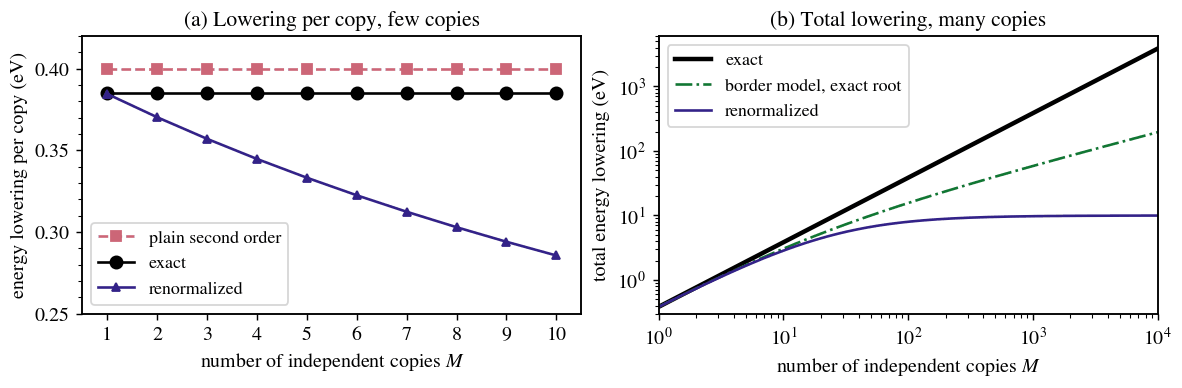

**Exercise**

A model system has two levels separated by a gap $D$ and coupled by $h$. The coupling lowers its ground state. Take $M$ such systems that do not interact and estimate the total lowering in three ways:

- **Plain second order:** $Mh^2/D$.
- **Border model:** the exact lowest root when at most one copy may be excited at a time.
- **Renormalized:** a one-step approximation to that root,

$$\frac{Mh^2/D}{1+Mh^2/D^2}.$$

1. A group tests the plain and renormalized formulas on one copy, adopts the more accurate one, and applies it to clusters. For which cluster sizes was this the right choice?
2. Find $D$ and $h$ from the figure, and check them against the exact result for one copy.
3. Two approximations separate the renormalized curve from the exact one: forbidding simultaneous excitations, and replacing the root by one step. Which costs the larger factor at $M=10^4$?

**Solution**

**1.** For one copy, the triangle in panel (a) nearly coincides with the black circle, so the group adopts the renormalized formula. At $M=2$ the triangle lies as far below the circle as the square lies above it, about 0.015 eV. From $M=3$ on, the plain formula is closer. The test on one copy therefore selected the worse method for every larger cluster drawn, apart from the tie at two.

The tie is no accident of the parameters. For weak coupling, with $n=h^2/D^2$, the exact lowering per copy is about $(h^2/D)(1-n)$, and the renormalized one about $(h^2/D)(1-Mn)$ while $Mn$ is small. The plain formula is too large by a fraction $n$, the renormalized one too small by $(M-1)n$. These are equal at $M=2$.

**2.** For large $M$, the 1 in the denominator becomes negligible and the renormalized total tends to

$$\frac{Mh^2/D}{Mh^2/D^2}=D.$$

The plateau in panel (b) is thus the gap itself: $D\approx10$ eV. However many copies are added, the formula never lowers the total energy by more than one excitation energy.

The squares in panel (a) give $h^2/D=0.40$ eV, so $h\approx2$ eV. The exact lowering for one copy is then

$$-\frac D2+\sqrt{\frac{D^2}{4}+h^2}=-5+\sqrt{29}\approx0.385\ \text{eV},$$

which matches the black circles.

**3.** Neither. At the right edge of panel (b), the green curve lies midway between the other two. On a logarithmic axis, equal distances are equal factors, here about 20 each.

The formulas explain this. For large $M$ the border root approaches $h\sqrt M$, the geometric mean of the plateau $D$ and the plain total $Mh^2/D$, which is close to the exact one. Solving for the root properly removes the plateau, but growth as $\sqrt M$ still falls ever further behind growth as $M$. A root proportional to $M$ requires states with several copies excited at once; plain second order needs none, because it simply adds one contribution per copy.

A method meant for clusters should therefore be tested on two distant copies as well as on one: the energy must double.